ION ENERGY OF MAXIMUM COMPRESSIVE STRESS: THE SINGLE-ENERGY ASSUMPTION

Statement

In the implantation-relaxation model, ions of one energy E give a growing film the compressive stress

σ(E) = C E^(1/2) / (R/J + k E^(5/3)),

which peaks at

E* = [3R/(7kJ)]^(3/5).

Here σ is counted positive in compression, R is the number of film atoms permanently added per unit area and time, J is the ion flux, k measures relaxation by thermal spikes, and C is a constant.

The assumption examined is that all ions arrive with the same energy. Let them instead have mean energy Ē, standard deviation s and relative variance v = s²/Ē². Let the spread change with the mean as s ∝ Ē^g near the peak. To first order in v, the stress then peaks at the mean energy

Ē_max = E* [1 + (2/3 − g) v],

and the peak stress is lower by the fraction 7v/24. In both expressions v is taken at Ē = E*.

The sign of the shift depends on how the bias is changed:

• Spread proportional to the mean (g = 1): the peak moves down by the fraction v/3.
• Spread held fixed (g = 0): the peak moves up by the fraction 2v/3.
• Spread growing as Ē^(2/3): the first-order shift vanishes.

Premises

The film is hydrogenated diamond-like carbon growing on a biased electrode. A fraction f of the atoms in its near-surface layer sits in defect sites, and the stress is σ = B f. The quantities B, R, J, k and the creation constant a do not depend on the bias. Each ion creates a E^(1/2) defects on average, and its thermal spike removes k E^(5/3) f defects.

It is convenient to write k = E_r^(−5/3). The energy E_r is then the energy at which one ion resets one film site on average.

Where the assumption enters

Let the near-surface layer hold N_s atoms per unit area. Growth carries defects out of this layer at the rate R f. For ions of one energy the balance is

N_s df/dt = a J E^(1/2) − f [R + J k E^(5/3)].

In the steady state df/dt = 0, so

f = a E^(1/2) / (R/J + k E^(5/3)).

Multiplication by B gives the stress law, with C = aB.

The single energy is used twice, once in the creation term and once in the relaxation term. When the energies are distributed, all ions strike a layer with the same f, so their rates add. The steady state becomes

σ = C ⟨E^(1/2)⟩ / (R/J + k ⟨E^(5/3)⟩),

where ⟨…⟩ is the average over the arriving ions. The two averages are taken separately, because the balance adds rates and not stresses.

Proof of the single-energy peak

Setting the derivative of ln σ with respect to ln E to zero gives

1/2 − (5/3) u = 0, with u = k E^(5/3) / (R/J + k E^(5/3)).

Hence u = 3/10, which means k E^(5/3) = (3/7) R/J. This is the stated E*. Since u rises steadily with E, the derivative changes sign once, from positive to negative, and the stationary point is the maximum.

Proof of the first correction

Write E = Ē(1 + x), with ⟨x⟩ = 0 and ⟨x²⟩ = v. Let x be a small amplitude times a bounded variable of fixed distribution, so that higher moments are of higher order than v. Expansion of the power gives

⟨E^p⟩ = Ē^p [1 + p(p − 1)v/2 + …].

The two averages needed are therefore

⟨E^(1/2)⟩ = Ē^(1/2) (1 − v/8 + …),
⟨E^(5/3)⟩ = Ē^(5/3) (1 + 5v/9 + …).

A spread lowers defect creation, because E^(1/2) is concave, and raises relaxation, because E^(5/3) is convex.

Now put Ē = E*(1 + δ) and let v′ = dv/d ln Ē. The derivative of ln σ with respect to ln Ē acquires three first-order terms.

1. Displacement from E*. Since du/d ln E = (5/3) u(1 − u) = 7/20 at u = 3/10, this term is −(5/3)(7/20) δ = −(7/12) δ.

2. Stronger relaxation at a given v. The factor 1 + 5v/9 raises u by u(1 − u)(5v/9) = 7v/60. The term is −(5/3)(7v/60) = −(7/36) v.

3. Change of v along the bias sweep. Creation contributes −v′/8 and relaxation contributes −(3/10)(5/9)v′ = −v′/6. Together they give −(7/24) v′.

The sum must vanish at the maximum:

−(7/12) δ − (7/36) v − (7/24) v′ = 0,

so

δ = −v/3 − v′/2.

With s ∝ Ē^g, the relative variance follows v ∝ Ē^(2g − 2), and v′ = (2g − 2)v. Substitution gives δ = (2/3 − g)v, as stated.

For the peak height, the displacement δ changes ln σ in second order, because the single-energy curve is flat at E*. The first-order change comes from the two averages at Ē = E*:

Δ ln σ = −v/8 − (3/10)(5v/9) = −7v/24.

It does not depend on g.

Energy distribution on the biased electrode

Let the sheath voltage be a constant plus a sinusoid. The ions are singly charged, enter the sheath with zero energy, cross it without collisions, and do so in a time short against the bias period. Their flux is constant in time. They then arrive with

E = Ē + A cos θ, θ uniform from 0 to 2π, A < Ē.

With w = A/Ē, the relative variance is v = w²/2. The averages follow for any w below 1:

⟨E^p⟩ = Ē^p M_p(w), M_p(w) = ₂F₁(−p/2, (1 − p)/2; 1; w²),

where ₂F₁ is the Gauss hypergeometric function. This follows from the binomial series of (1 + w cos θ)^p, averaged term by term.

Two bias sweeps are compared.

Fixed ratio. If the constant and oscillating voltages change in proportion, w is fixed and g = 1. Both M_p are then constants. The relaxation constant k is replaced by k M_(5/3), and the peak lies at

Ē_max = E* M_(5/3)^(−3/5).

The peak stress changes by the factor M_(1/2) M_(5/3)^(−3/10).

Fixed amplitude. If the constant voltage alone changes, A is fixed and g = 0. Since the derivative of ⟨E^p⟩ with respect to Ē is p⟨E^(p−1)⟩, the peak satisfies

⟨E^(−1/2)⟩ (R/J + k⟨E^(5/3)⟩) = (10/3) k ⟨E^(2/3)⟩⟨E^(1/2)⟩.

This equation is solved numerically for Ē.

Size of the correction

The model film has the assumed values R = 4 × 10¹⁵ cm⁻² s⁻¹, J = 10¹⁵ cm⁻² s⁻¹ and E_r = 70 eV. The single-energy peak is then at

E* = 96.7 eV.

The assumed modulation at this mean energy is w = 0.6, which gives v = 0.180. In the fixed-amplitude sweep A is held at wE*, so both sweeps have the same energy distribution at Ē = E*.

Fixed ratio, g = 1
First-order peak: 90.9 eV
Peak with full averages: 91.3 eV
Shift with full averages: −5.61 %
Change of peak stress: −5.25 %

Fixed amplitude, g = 0
First-order peak: 108 eV
Peak with full averages: 108 eV
Shift with full averages: 11.8 %
Change of peak stress: −4.92 %

The first-order change of peak stress is −5.25 % in both sweeps.

The energies in eV depend on the assumed R/J and E_r. The relative shifts do not. With y = E/E* and k E*^(5/3) = (3/7) R/J, the averaged stress law reads

σ = C E*^(1/2) (J/R) ⟨y^(1/2)⟩ / [1 + (3/7)⟨y^(5/3)⟩],

so R/J and E_r enter only through a constant prefactor. The relative shifts are set by w and by the type of sweep.

The modulation w at Ē = E* is varied in the plot of the relative peak shift, with w held constant along each fixed-ratio sweep and A = wE* along each fixed-amplitude sweep. As w grows, the peak moves up at fixed amplitude and down at fixed ratio. At fixed ratio the first-order result increasingly overstates the downward shift.

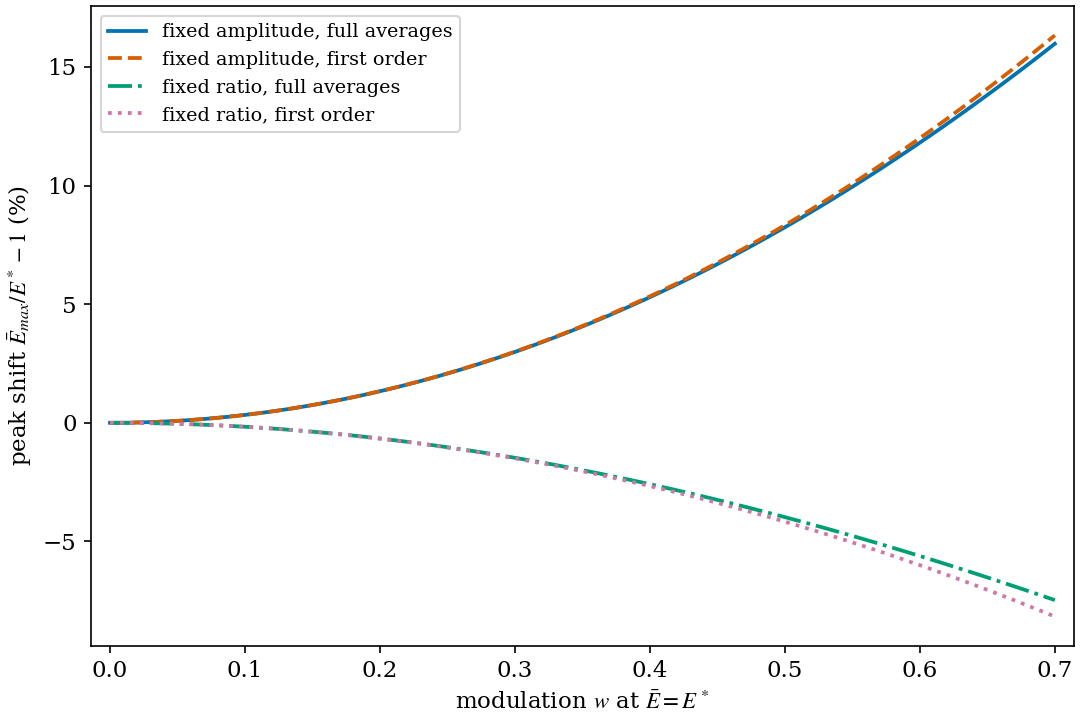

The averaging also requires f to stay constant during a bias period. At the single-energy peak the balance gives f the response time

τ = N_s / (R + J k E*^(5/3)) = 7N_s/(10R).

For an assumed N_s = 3 × 10¹⁵ cm⁻², τ is 0.525 s. With a bias period of 10⁻⁵ s, the ratio of period to response time is 1.90 × 10⁻⁵. The averaged law is the limit in which this ratio tends to zero.

Consequence for extracting k

Suppose that the mean energy at the stress peak is read from a fixed-ratio sweep and inserted into the single-energy formula. The constant obtained is

k_app = (3R/(7J)) Ē_max^(−5/3) = k M_(5/3).

To first order it is too large by the fraction 5v/9. For the model film the full average gives an excess of 10.1 %. Dividing k_app by M_(5/3) removes this error within the stated premises.

In a fixed-amplitude sweep of the same film the peak lies above E*, so the single-energy formula returns a k that is too small. The two sweeps therefore bracket the true k, although the film and its relaxation law are the same in both.